# The sign and size of direct exchange, annotated

**Conventions.** Atomic units are used: lengths in Bohr radii, energies in hartree, so that two electrons at distance $r_{12}$ repel with energy $1/r_{12}$. The Hamiltonian is $H=h(1)+h(2)+1/r_{12}$, with the same spin-independent Hermitian operator $h$ for both electrons. The orbitals $a$ and $b$ are normalised. Arguments 1 and 2 stand for $\mathbf r_1$ and $\mathbf r_2$, and double integrals run over both positions. With the overlap density $\rho=a^*b$,

$$J=\iint\frac{|a(1)|^2|b(2)|^2}{r_{12}},\qquad K=\iint\frac{\rho^*(1)\rho(2)}{r_{12}},\qquad \tilde\rho(\mathbf q)=\int\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .$$

$J$ is taken to be finite.

**The statement to be annotated.** For orthogonal $a$ and $b$ whose product does not vanish almost everywhere,

$$K=\int\frac{4\pi}{q^2}\,|\tilde\rho(\mathbf q)|^2\frac{d^3q}{(2\pi)^3}>0,\qquad K<J,$$

and within the configuration $ab$ the triplet lies below the singlet by twice $K$.

## 1. To "the triplet lies below the singlet by twice $K$"

*The gap: where orthogonality is used.*

**Problem.** (a) Find the singlet and triplet energies of the configuration $ab$ for orthogonal orbitals. (b) Repeat this for real orbitals with overlap $s=\langle a|b\rangle$, $0<|s|<1$. (c) Write the result of (a) as a spin Hamiltonian.

**Solution.** (a) The total wave function changes sign when the electrons are interchanged. The singlet spin function is odd, so its spatial partner is even; for the triplet it is the other way round:

$$\Phi_\pm=\frac{a(1)b(2)\pm b(1)a(2)}{\sqrt2},\qquad +\text{ singlet},\quad -\text{ triplet}.$$

The diagonal element of $H$ in either product is

$$A=\langle a|h|a\rangle+\langle b|h|b\rangle+J .$$

The element between $a(1)b(2)$ and $b(1)a(2)$ is

$$\langle a|h|b\rangle\langle b|a\rangle+\langle a|b\rangle\langle b|h|a\rangle+\iint\frac{a^*(1)b(1)\,b^*(2)a(2)}{r_{12}} .$$

Orthogonality removes the first two terms. The third is $\iint\rho(1)\rho^*(2)/r_{12}$, which becomes $K$ on relabelling the electrons. The same relabelling shows $K^*=K$. Hence

$$E_\pm=A\pm K,\qquad \tfrac12\big(E_{\rm singlet}-E_{\rm triplet}\big)=K .$$

(b) The combinations $a(1)b(2)\pm b(1)a(2)$ now have squared norm $2(1\pm s^2)$, and the off-diagonal element is $B=K+s\,\big(\langle a|h|b\rangle+\langle b|h|a\rangle\big)$. Therefore

$$E_\pm=\frac{A\pm B}{1\pm s^2},\qquad E_+-E_-=\frac{2\,(B-s^2A)}{1-s^4}.$$

One-electron energies have entered the splitting. The triplet is the lower state if $B>s^2A$, which is a different condition from $K>0$. Orthogonality is thus what turns the sign of $K$ into the order of the levels.

(c) Let $\mathbf S_1,\mathbf S_2$ be the spins in units of $\hbar$. From $\mathbf S_1\cdot\mathbf S_2=\tfrac12\big[S(S+1)-\tfrac32\big]$, the product $\mathbf S_1\cdot\mathbf S_2$ equals $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet. Both energies of (a) are reproduced by

$$H_{\rm spin}=A-K\big(\tfrac12+2\,\mathbf S_1\cdot\mathbf S_2\big) .$$

In this sign convention a positive $K$ favours parallel spins.

## 2. To "$K<J$"

*The gap: the bound follows from one square, and that square does not give the sign of $K$.*

**Problem.** For orthogonal orbitals show that $-J<K<J$. Show also that the integral for $K$ converges absolutely, whether or not the orbitals are orthogonal.

**Solution.** Take the mean repulsion in the two spatial functions of comment 1. The squared terms give $J/2$ each, after relabelling in one of them. The cross terms give $\pm\tfrac12(K+K^*)=\pm K$. So

$$\frac12\iint\frac{|a(1)b(2)\pm b(1)a(2)|^2}{r_{12}}=J\pm K .$$

The left side cannot be negative. It could vanish if the numerator were zero almost everywhere, but for orthonormal orbitals the numerator integrates to two. Both $J+K$ and $J-K$ are therefore positive, which is the claim.

The identity has a direct reading: $J-K$ is the mean repulsion in the triplet and $J+K$ that in the singlet. The triplet function vanishes at $\mathbf r_1=\mathbf r_2$, whereas there $|\Phi_+|^2=2|a|^2|b|^2$.

For absolute convergence, use $2uv\le u^2+v^2$ with $u=|a(1)b(2)|$ and $v=|b(1)a(2)|$:

$$\iint\frac{|\rho(1)||\rho(2)|}{r_{12}}\le\frac12\iint\frac{|a(1)b(2)|^2+|b(1)a(2)|^2}{r_{12}}=J .$$

This step did not use orthogonality. It will license an exchange of integrations in comment 3.

The square leaves negative $K$ open. Nor can the sign be read off the integrand in real space. For real orthogonal orbitals $\int\rho\,d^3r=0$, so a $\rho$ that does not vanish almost everywhere takes both signs, and $\rho(1)\rho(2)$ is negative for some pairs of positions. A different argument is needed.

## 3. To "equals the integral of $4\pi|\tilde\rho|^2/q^2$"

*The gap: $1/r$ is not integrable over all space, so its Fourier integral needs care.*

**Problem.** Derive the wave-vector form of $K$ with absolutely convergent integrals at every exchange of order.

**Solution.** Write the Coulomb kernel as a sum of Gaussians with positive weight:

$$\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2r^2}\,dt .$$

By comment 2 the triple integral over $\mathbf r_1$, $\mathbf r_2$ and $t$ converges absolutely. Fubini's theorem then allows the $t$ integral to be taken last:

$$K=\frac{2}{\sqrt\pi}\int_0^\infty dt\iint\rho^*(1)\rho(2)\,e^{-t^2r_{12}^2}.$$

Each Gaussian, for $t>0$, has an integrable and positive transform:

$$e^{-t^2r^2}=\int\Big(\frac{\pi}{t^2}\Big)^{3/2}e^{-q^2/4t^2}\,e^{i\mathbf q\cdot\mathbf r}\frac{d^3q}{(2\pi)^3}.$$

The density $\rho$ is integrable as well, since the Cauchy–Schwarz inequality gives $\int|a||b|\,d^3r\le1$. Insert $\mathbf r=\mathbf r_1-\mathbf r_2$. The integral over $\mathbf r_1$ yields $\tilde\rho^*(\mathbf q)$ and the one over $\mathbf r_2$ yields $\tilde\rho(\mathbf q)$, so the inner double integral becomes

$$\int\Big(\frac{\pi}{t^2}\Big)^{3/2}e^{-q^2/4t^2}\,|\tilde\rho(\mathbf q)|^2\frac{d^3q}{(2\pi)^3}.$$

Everything is now non-negative, and Tonelli's theorem permits the $t$ integral to be done first:

$$\frac{2}{\sqrt\pi}\,\pi^{3/2}\int_0^\infty\frac{e^{-q^2/4t^2}}{t^3}\,dt=2\pi\cdot\frac{2}{q^2}=\frac{4\pi}{q^2},$$

where the substitution $u=1/t^2$ was used. This is the stated form of $K$.

## 4. To "so $K>0$"

*The gap: when equality occurs, and what happens at $q=0$.*

**Problem.** Decide when $K=0$. Show that $q=0$ causes no divergence, and state what orthogonality changes there.

**Solution.** The integrand is non-negative, so $K\ge0$. If $K=0$, then $\tilde\rho$ vanishes almost everywhere. An integrable function whose transform vanishes is itself zero almost everywhere, so $a^*b=0$ almost everywhere. Conversely, two orbitals confined to regions without common volume have $\rho=0$ and $K=0$. They are orthogonal, yet there is no direct exchange between them. Strict positivity thus needs orbitals whose product does not vanish almost everywhere, which orthogonality does not guarantee.

Near $q=0$ the volume element $4\pi q^2\,dq$ cancels the factor $1/q^2$, and $|\tilde\rho|\le1$. The integral is finite there for any overlap. Orthogonality adds the condition

$$\tilde\rho(0)=\int a^*b\,d^3r=0 ,$$

which removes the contribution at the origin but is not needed for $K\ge0$. For a spherical $\rho$ the angular integral gives

$$K=\frac2\pi\int_0^\infty|\tilde\rho(q)|^2\,dq .$$

A change of orbital phase, $b\to e^{i\varphi}b$, multiplies $\tilde\rho$ by the same phase and leaves $K$ unchanged. The sign chosen for an orbital therefore has no bearing on the sign of exchange.

## 5. To the case of two s orbitals

*The gap: for spherical densities positivity can be seen in real space after all.*

**Problem.** Let $\rho$ be real and spherical, and let $Q(r)=\int_0^r4\pi r'^2\rho(r')\,dr'$ be the overlap charge inside radius $r$. Express $K$ through $Q$.

**Solution.** By the shell theorem, the average of $1/r_{12}$ over the directions of two shells is $1/\max(r_1,r_2)$. Write this as

$$\frac{1}{\max(r_1,r_2)}=\int_0^\infty\frac{dr}{r^2}\,\theta(r-r_1)\,\theta(r-r_2),$$

with $\theta$ the unit step. Absolute convergence again allows $r$ to be integrated last. For each $r$ the integrals over $r_1$ and $r_2$ give $Q(r)$ each, so

$$K=\int_0^\infty\frac{Q(r)^2}{r^2}\,dr .$$

The products $\rho(1)\rho(2)$ of either sign have combined into a square. Orthogonality appears as $Q(\infty)=0$.

## 6. To the exchange integral of 1s2s

*The gap: the integral can be done in a few lines, in either space.*

**Problem.** For a nucleus of charge $Z$, fixed at the origin, take the hydrogenic orbitals

$$a=\sqrt{\frac{Z^3}{\pi}}\,e^{-Zr},\qquad b=\sqrt{\frac{Z^3}{8\pi}}\Big(1-\frac{Zr}{2}\Big)e^{-Zr/2}.$$

Calculate $K$ from comment 5 and again from comment 4.

**Solution.** *Real space.* The overlap density is

$$\rho=\frac{Z^3}{\sqrt8\,\pi}\Big(1-\frac{Zr}{2}\Big)e^{-3Zr/2}.$$

Since $\frac{d}{dr}\big(r^3e^{-3Zr/2}\big)=3r^2\big(1-\tfrac{Zr}{2}\big)e^{-3Zr/2}$, the enclosed charge is

$$Q(r)=\frac{\sqrt2}{3}\,Z^3r^3e^{-3Zr/2}.$$

It vanishes at infinity, which proves orthogonality. It is largest at the node of $b$, $r=2/Z$, where it reaches 0.188 for every $Z$. Then

$$K=\frac{2Z^6}{9}\int_0^\infty r^4e^{-3Zr}\,dr=\frac{2Z^6}{9}\,\frac{4!}{(3Z)^5}=\frac{2^4}{3^6}\,Z .$$

The radial overlap density $4\pi r^2\rho$ changes sign at the node of $b$, whereas the enclosed charge $Q$ never becomes negative: it rises up to the node and falls back towards zero beyond it. Both are plotted against $Zr$, with the density divided by $Z$, so that the curves hold for every nuclear charge.

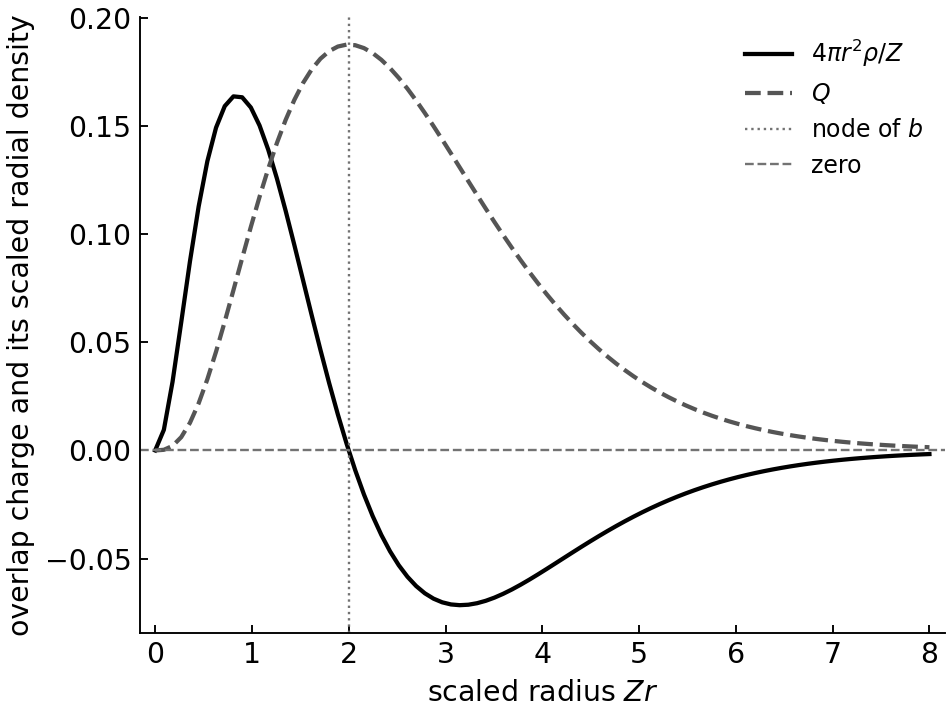

*Wave-vector space.* Put $\kappa=3Z/2$. The transform of $e^{-\kappa r}$ is $8\pi\kappa/(\kappa^2+q^2)^2$, and minus its derivative with respect to $\kappa$ is the transform of $re^{-\kappa r}$, namely $8\pi(3\kappa^2-q^2)/(\kappa^2+q^2)^3$. With $Z/2=\kappa/3$ the terms in $\kappa^3$ cancel, leaving

$$\tilde\rho(q)=\frac{4\sqrt2\,Z^4q^2}{(q^2+\kappa^2)^3}.$$

The factor $q^2$ displays $\tilde\rho(0)=0$. Substituting $q=\kappa\tan\vartheta$,

$$\int_0^\infty\frac{q^4\,dq}{(q^2+\kappa^2)^6}=\frac1{\kappa^7}\int_0^{\pi/2}\sin^4\vartheta\cos^6\vartheta\,d\vartheta=\frac{3\pi}{2^9\kappa^7},$$

and so

$$K=\frac2\pi\cdot2^5Z^8\cdot\frac{3\pi}{2^9\kappa^7}=\frac{3Z^8}{8\kappa^7}=\frac{2^4}{3^6}\,Z,$$

in agreement with the first route.

## 7. To the singlet and triplet of Li⁺

*The gap: the level is degenerate before the repulsion is switched on.*

**Problem.** Treat $1/r_{12}$ to first order for the 1s2s configuration of Li⁺, with $Z=3$, a fixed point nucleus and no relativistic terms. Find $J$, check the bound, and give the two energies and their splitting.

**Solution.** *Why first order is a plain mean value.* Without repulsion the energy is $-\tfrac12Z^2-\tfrac18Z^2=-\tfrac58Z^2$, and 1s2p shares this value with 1s2s. The two configurations have opposite parity. Since $1/r_{12}$ is unchanged when both positions are inverted, it does not connect them. It does not connect singlet with triplet either, because it leaves spin alone. The energies of comment 1 are therefore the correct first-order energies.

*The Coulomb integral.* The potential of the charge $|a|^2$ is

$$V_a(r)=\frac1r-e^{-2Zr}\Big(Z+\frac1r\Big).$$

Its average over the charge $|b|^2$, with $x=Zr$, is

$$J=Z\int_0^\infty\frac{x^2}{2}\Big(1-\frac x2\Big)^2e^{-x}\Big[\frac1x-e^{-2x}\Big(1+\frac1x\Big)\Big]dx .$$

The first term in the bracket gives $\tfrac14$. The second gives

$$-\frac12\int_0^\infty\Big(x-\frac34x^3+\frac14x^4\Big)e^{-3x}dx=-\frac12\Big(\frac1{3^2}-\frac1{2\cdot3^2}+\frac2{3^4}\Big).$$

Together,

$$J=\frac{2^4+1}{3^4}\,Z,\qquad\frac KJ=\frac{2^4}{3^2\,(2^4+1)}.$$

The ratio is 0.105, whatever the value of $Z$, so the bound $K<J$ holds with room to spare.

*The levels.* Energies are counted from the bare nucleus with both electrons at rest at infinity. For $Z=3$, $J$ is 17.1 eV and $K$ is 1.79 eV.

| State | Mean repulsion | Repulsion (eV) | First-order energy (eV) |
|---|---|---|---|
| triplet | $J-K$ | 15.34 | -137.72 |
| singlet | $J+K$ | 18.92 | -134.14 |

The splitting is

$$E_{\rm singlet}-E_{\rm triplet}=(J+K)-(J-K)=\frac{2^5}{3^6}\,Z ,$$

which for Li⁺ amounts to 3.58 eV, with the triplet below. The two states have the same one-electron energy at this order, so the whole splitting is a difference in mean repulsion.

The wave-vector form shows which lengths matter. The integrand $|\tilde\rho(q)|^2$ peaks at $q=\kappa/\sqrt2=3Z/(2\sqrt2)$, which for Li⁺ is 6.01 Å⁻¹. At $q=0$, where $4\pi/q^2$ diverges, the orthogonal pair contributes nothing.